# Excitons on a ring: selection rules and polarisation

**Lecturer:** Take $N>2$ identical units on a ring, numbered $n=0,\dots,N-1$, with $n+N$ meaning $n$ again. A rotation by $\theta=2\pi/N$ about the ring axis $z$ carries each unit, with its transition dipole, onto the next. Each unit has a ground state and one excited state at energy $E_0$. In $|n\rangle$ unit $n$ is excited and the others are not; in $|g\rangle$ none is. Energies are counted from $|g\rangle$. Neighbours exchange the excitation through a real coupling $J$. The ring is rigid and small compared with the wavelength of light.

**Student:** The sign of $|n\rangle$ is free, so what does the sign of $J$ mean?

**Lecturer:** The rotation fixes it: we choose $|n+1\rangle$ as the rotated $|n\rangle$, so the dipoles also rotate into one another. Reversing all the $|n\rangle$ together leaves $J$ unchanged.

## Problem 1. States and energies

*Find the stationary states with one excitation, and their energies.*

**Solution.**

**Lecturer:** The Hamiltonian is

$$H=E_0\sum_n|n\rangle\langle n|+J\sum_n\big(|n+1\rangle\langle n|+|n\rangle\langle n+1|\big).$$

Try a state with equal weights and a phase that advances steadily:

$$|k\rangle=\frac{1}{\sqrt N}\sum_{n=0}^{N-1}e^{ik\theta n}|n\rangle .$$

In $H|k\rangle$ the state $|n\rangle$ receives $E_0$ times its own amplitude and $J$ times the amplitude of each neighbour:

$$\frac{1}{\sqrt N}\Big[E_0e^{ik\theta n}+Je^{ik\theta(n-1)}+Je^{ik\theta(n+1)}\Big]=\frac{e^{ik\theta n}}{\sqrt N}\,\big[E_0+2J\cos k\theta\big].$$

**Student:** That works in the middle of a chain. What about the join between $n=N-1$ and $n=0$?

**Lecturer:** There the phase must return to itself, $e^{ik\theta N}=e^{2\pi ik}=1$, so $k$ is an integer. Since $k$ and $k+N$ give the same state, there are $N$ different values, and

$$E_k=E_0+2J\cos\frac{2\pi k}{N}.$$

**Student:** Are these $N$ states orthogonal, even when $k$ and $-k$ have the same energy?

**Lecturer:** Their overlaps are geometric sums. For integer $q$,

$$\sum_{n=0}^{N-1}e^{iq\theta n}=\begin{cases}N,&q\text{ a multiple of }N\\0,&\text{otherwise.}\end{cases}$$

In the second case the ratio $r=e^{iq\theta}$ differs from 1 while $r^N=1$, so $(1-r^N)/(1-r)=0$. With $q=k'-k$ this gives $\langle k|k'\rangle=0$ for different states. Call it the phase sum; we need it again at once.

## Problem 2. Which states absorb?

*Each transition dipole has length $\mu$ and makes an angle $\beta$ with the axis. Find the transition dipole from $|g\rangle$ to every $|k\rangle$.*

**Solution.**

**Student:** A ring with $N$ units has $N$ excited states. Shouldn't I expect a line for each distinct energy?

**Lecturer:** Let the phases decide. Put unit $0$ on the $x$ axis, and let the in-plane part of its dipole make an angle $\gamma$ with its outward radius. Then

$$\boldsymbol\mu_n=\mu\cos\beta\,\hat z+\mu\sin\beta\,\big[\hat x\cos(\theta n+\gamma)+\hat y\sin(\theta n+\gamma)\big].$$

With $\hat e_\pm=(\hat x\pm i\hat y)/\sqrt2$, the square bracket becomes

$$\frac{1}{\sqrt2}\Big[e^{i(\theta n+\gamma)}\hat e_-+e^{-i(\theta n+\gamma)}\hat e_+\Big].$$

So the dipole pattern contains three phase factors: $1$, $e^{i\theta n}$ and $e^{-i\theta n}$. The ring's transition dipole is

$$\mathbf M_k=\langle k|\hat{\boldsymbol\mu}|g\rangle=\frac{1}{\sqrt N}\sum_n e^{-ik\theta n}\boldsymbol\mu_n ,$$

and the phase sum keeps a term when its phase matches that of $|k\rangle$:

$$\mathbf M_0=\sqrt N\,\mu\cos\beta\,\hat z,\qquad \mathbf M_{\pm1}=\sqrt{\frac N2}\,\mu\sin\beta\,e^{\pm i\gamma}\,\hat e_\mp .$$

For every other $k$, $\mathbf M_k=0$.

**Student:** And the strengths?

**Lecturer:** Define the dipole strength as $|\mathbf M_k|^2$, summed over the three Cartesian components. Since $\hat e_\pm$ have unit length,

$$|\mathbf M_0|^2=N\mu^2\cos^2\beta,\qquad |\mathbf M_{1}|^2=|\mathbf M_{-1}|^2=\tfrac12N\mu^2\sin^2\beta .$$

They add up to $N\mu^2$, the total of $N$ separate units. The coupling has redistributed the strength without changing its sum.

**Student:** The angle $\gamma$ has vanished. So radial and tangential dipoles give the same strengths?

**Lecturer:** For the same $\mu$ and $\beta$, yes. Here $\gamma$ enters as a phase of $\mathbf M_{\pm1}$.

**Student:** Why did you insist on $N>2$?

**Lecturer:** For $N=2$, $k=1$ and $k=-1$ are the same state. Both in-plane terms then feed it, and its in-plane strength is $2\mu^2\sin^2\beta$. The energies change too: two units share one coupling, which gives $E_0\pm J$ instead of $E_0\pm2J$.

## Problem 3. What does polarised light see?

*Linearly polarised light has a unit field vector $\hat\epsilon$ at an angle $\vartheta$ to the ring axis. Find the strength $|\hat\epsilon\cdot\mathbf M_k|^2$ at each of the two allowed energies.*

**Solution.**

**Student:** $\mathbf M_{+1}$ and $\mathbf M_{-1}$ are circular. How can linear light excite them?

**Lecturer:** Project and see. Write

$$\hat\epsilon=\cos\vartheta\,\hat z+\sin\vartheta\,(\hat x\cos\alpha+\hat y\sin\alpha).$$

Then $\hat\epsilon\cdot\hat e_\pm=\sin\vartheta\,e^{\pm i\alpha}/\sqrt2$, whose squared modulus is $\tfrac12\sin^2\vartheta$. Each member of the pair contributes $\tfrac14N\mu^2\sin^2\beta\sin^2\vartheta$. At the two energies we get

$$S_0=N\mu^2\cos^2\beta\cos^2\vartheta,\qquad S_{\pm1}=\tfrac12N\mu^2\sin^2\beta\sin^2\vartheta ,$$

where $S_{\pm1}$ is the sum over the pair. The azimuth $\alpha$ has dropped out, so turning the field within the ring plane changes nothing.

**Student:** With the field in the plane I get $\tfrac12N\mu^2\sin^2\beta$. But the pair owns $N\mu^2\sin^2\beta$. Where is the other half?

**Lecturer:** It belongs to the perpendicular in-plane direction. Because the pair is degenerate, we may use the real combinations

$$|c\rangle=\frac{|1\rangle+|{-1}\rangle}{\sqrt2},\qquad |s\rangle=\frac{|1\rangle-|{-1}\rangle}{i\sqrt2}.$$

Their transition dipoles are

$$\mathbf M_c=\sqrt{\tfrac N2}\,\mu\sin\beta\,(\hat x\cos\gamma+\hat y\sin\gamma),$$

$$\mathbf M_s=\sqrt{\tfrac N2}\,\mu\sin\beta\,(-\hat x\sin\gamma+\hat y\cos\gamma).$$

These are two perpendicular linear dipoles of equal length. Circular or linear is a choice of basis within the pair, and the summed strength at that energy is the same in both.

## Problem 4. How far apart are the two lines?

*Find the separation between $k=0$ and $k=\pm1$, and its form for large $N$. Then add a coupling $J_2$ between second neighbours, for $N>4$.*

**Solution.**

**Lecturer:** Subtract the energies:

$$E_{\pm1}-E_0^{\rm ring}=-2J\Big[1-\cos\frac{2\pi}{N}\Big],$$

where $E_0^{\rm ring}=E_0+2J$ is the energy of the state $k=0$. The sign of $J$ sets the order: for $J<0$ the axial line lies below the in-plane line, for $J>0$ above it. The distance is

$$\Delta=2|J|\Big[1-\cos\frac{2\pi}{N}\Big]=4|J|\sin^2\frac{\pi}{N}\;\longrightarrow\;\frac{4\pi^2|J|}{N^2}\qquad(N\to\infty).$$

**Student:** On which side does the large-$N$ form err?

**Lecturer:** Since $0<\sin u<u$ for $0<u<\pi$, it lies above $\Delta$ whenever $J\neq0$.

**Student:** Now I object to the model. If second neighbours couple, doesn't the selection rule collapse?

**Lecturer:** Apply the new coupling to $|k\rangle$. It brings in amplitudes from $n\pm2$, which add up to $2\cos(2k\theta)$ times the amplitude at $n$. So $|k\rangle$ remains stationary, every $\mathbf M_k$ stays as it was, and the energy alone shifts:

$$E_k=E_0+2J\cos\frac{2\pi k}{N}+2J_2\cos\frac{4\pi k}{N}.$$

The separation becomes

$$\Delta=\Big|2J\Big[1-\cos\frac{2\pi}{N}\Big]+2J_2\Big[1-\cos\frac{4\pi}{N}\Big]\Big| ,$$

which tends to $4\pi^2|J+4J_2|/N^2$ if $J+4J_2\neq0$. The selection rule came from the rotation, and the separation from the couplings.

## Problem 5. Cycloparaphenylene as a ring of phenylene units

*Model a cycloparaphenylene with $N=$ 10 phenylene units. Assume one transition per unit, with $E_0=$ 4 eV, nearest-neighbour coupling $J=$ −0.5 eV, and a dipole along the line through the two linking carbons. Place all linking carbons in one plane, at equal distances from the axis.*

*(a) Which lines appear, where, and with what polarisation?*
*(b) How does the separation change with ring size if $J$ is held fixed?*
*(c) What is the mean dipole strength of an excited ring in thermal equilibrium at 300 K?*

**Solution (a).**

**Lecturer:** First the geometry. What is $\beta$?

**Student:** The linking carbons lie in the plane, so the dipole does too: $\beta=\pi/2$. They are equally far from the axis, so the line through them is perpendicular to the radius through its midpoint. The dipole is tangential, $\gamma=\pi/2$.

**Lecturer:** Then $\cos\beta=0$ removes the axial line. The state $k=0$ sits at 3.000 eV with no strength. The pair $k=\pm1$ sits at 3.191 eV and carries all of $N\mu^2$, with $5\mu^2$ in each state. The model has one absorption line, polarised in the ring plane.

**Student:** Ten tangential dipoles, all in phase, and no absorption? In phase should mean strong.

**Lecturer:** In phase here means that the arrows follow one another around the circle. Their vector sum is zero. In $|c\rangle$ and $|s\rangle$ the amplitude changes sign across the ring, so arrows on opposite sides point the same way in space and add.

**Solution (b).**

**Lecturer:** Use $\Delta=4|J|\sin^2(\pi/N)$ and put the large-$N$ form beside it.

| $N$ | $\Delta$ (eV) | $4\pi^2\lvert J\rvert/N^2$ (eV) | strength of each $k=\pm1$ state |
|---|---|---|---|
| 6 | 0.500 | 0.548 | $3\mu^2$ |
| 8 | 0.293 | 0.308 | $4\mu^2$ |
| 10 | 0.191 | 0.197 | $5\mu^2$ |
| 12 | 0.134 | 0.137 | $6\mu^2$ |

**Student:** So at fixed $J$ and $E_0$ the bright line moves down towards the dark state as the ring grows, while its strength rises.

**Lecturer:** Yes. The dark state stays at $E_0+2J$, which does not contain $N$.

**Solution (c).**

**Student:** If the bright states are that strong, shouldn't the excited ring be a strong emitter?

**Lecturer:** Weigh the states by their populations. With $J<0$, $k=0$ is the lowest state, because $\cos(2\pi k/N)$ is largest there. For a Boltzmann distribution over the $N$ excited states, at $\beta=\pi/2$,

$$\bar S=\frac{N\mu^2e^{-\Delta/k_BT}}{Z},\qquad Z=\sum_{k=0}^{N-1}e^{-(E_k-E_0-2J)/k_BT}.$$

The numerator is the pair: two states, each of strength $N\mu^2/2$. The result is $\bar S=$ 0.00618 $\mu^2$, less than a hundredth of the strength of a single unit.

**Student:** That rests on $\beta=\pi/2$. Suppose every dipole is tipped a little out of the plane.

**Lecturer:** Take an assumed $\beta=$ 80°, with the same tip on every unit and the same $J$. The axial line returns at 3.000 eV with a fraction $\cos^2\beta=$ 0.0302 of the total strength. For the equilibrated ring,

$$\bar S=\frac{N\mu^2}{Z}\Big[\cos^2\beta+\sin^2\beta\,e^{-\Delta/k_BT}\Big].$$

The axial term gives 0.301 $\mu^2$ and the in-plane term 0.00600 $\mu^2$.

The axial term exceeds the in-plane term until $\beta$ reaches 88.6°, and only closer to the ring plane does the in-plane term win. Both contributions to $\bar S$ are plotted against $\beta$, with $N=$ 10, $J=$ −0.5 eV and the temperature of 300 K held fixed. The in-plane term hardly changes over this range, while the axial term falls steeply as the dipoles approach the plane.

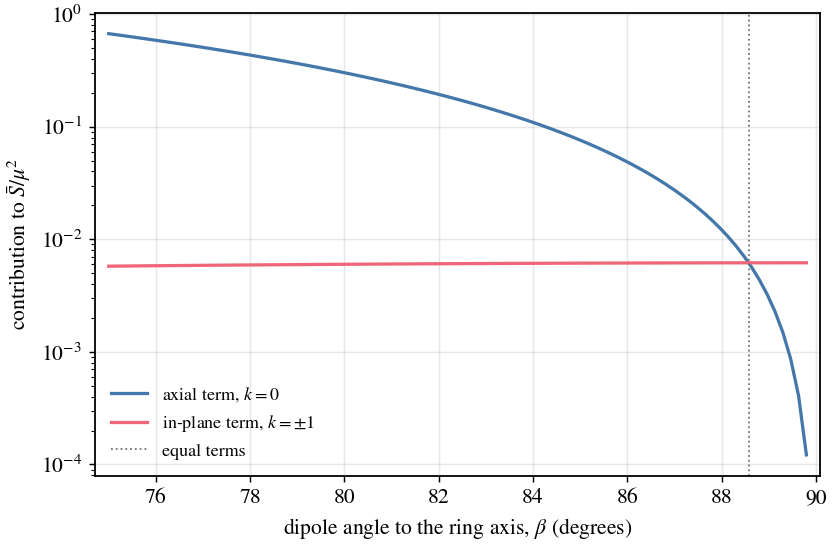

**Student:** So absorption is mostly in-plane, while the thermal mean is mostly axial?

**Lecturer:** In this tipped model, yes, with absorption counted by the total strengths. The selection rule allows both $k=0$ and $k=\pm1$; $\beta$ divides the strength between them, and the sign of $J$ decides which of them lies lower. Here $J<0$, so $k=0$ is the lowest state of all and holds most of the population at 300 K.